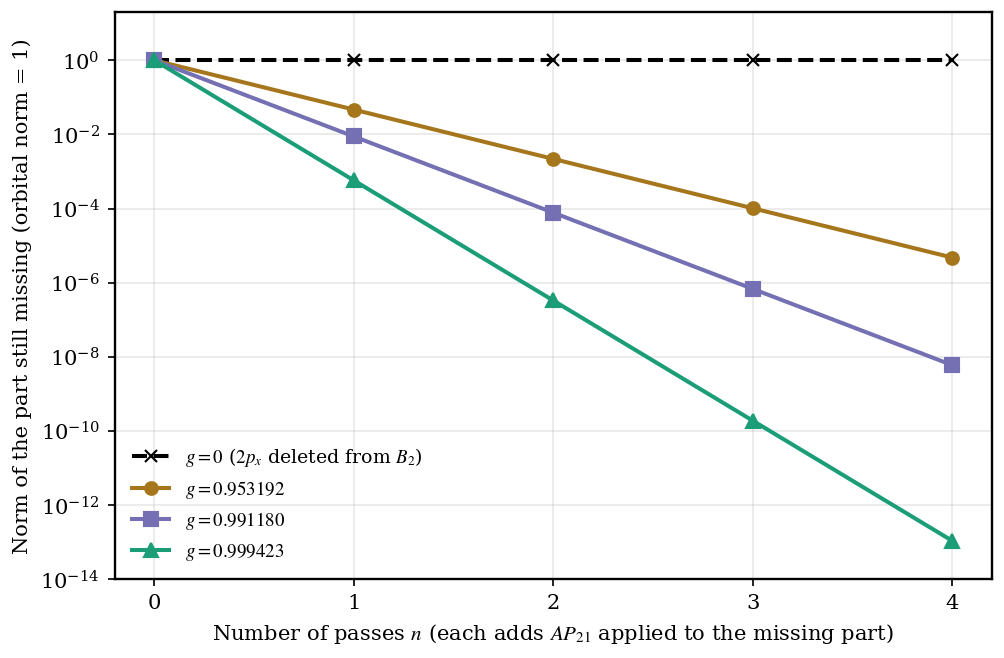

How far does an occupied orbital of N₂ tilt away from the space of free-atom functions? The olive line tells you.

Here an occupied Hartree-Fock orbital is rebuilt from intrinsic atomic orbitals. In each pass, $P_{21}$ projects the missing part onto the free-atom basis $B_2$, and $A$ turns the result into a combination of intrinsic atomic orbitals. Each line follows a principal orbital: a mix of occupied orbitals that a pass returns unchanged in shape, scaled by $g=\cos^2\theta$, where $\theta$ is its angle to the space of $B_2$. What stays missing shrinks by the factor $1-g=\sin^2\theta$ per pass, hence the straight lines.

From $n=0$ to $n=4$ the olive line falls by $5.3\pm0.1$ decades, or $1.325\pm0.025$ per pass. So

$$\sin\theta=10^{-1.325/2}\approx0.217,\qquad \theta\approx12.6^\circ\pm0.4^\circ.$$

Using the last marker pays off: the reading error is shared among four passes.

The teal line gives its orbital's angle in the same way. The black line is the limit $\theta=90^\circ$, where no number of passes helps.

**A new case.** Suppose a principal orbital is tilted by $45^\circ$. Each pass then halves the missing part, a fall of only 0.301 decades. To get as low as the last olive marker it needs $5.3/0.301\approx17.6\pm0.3$, so 18 whole passes instead of four.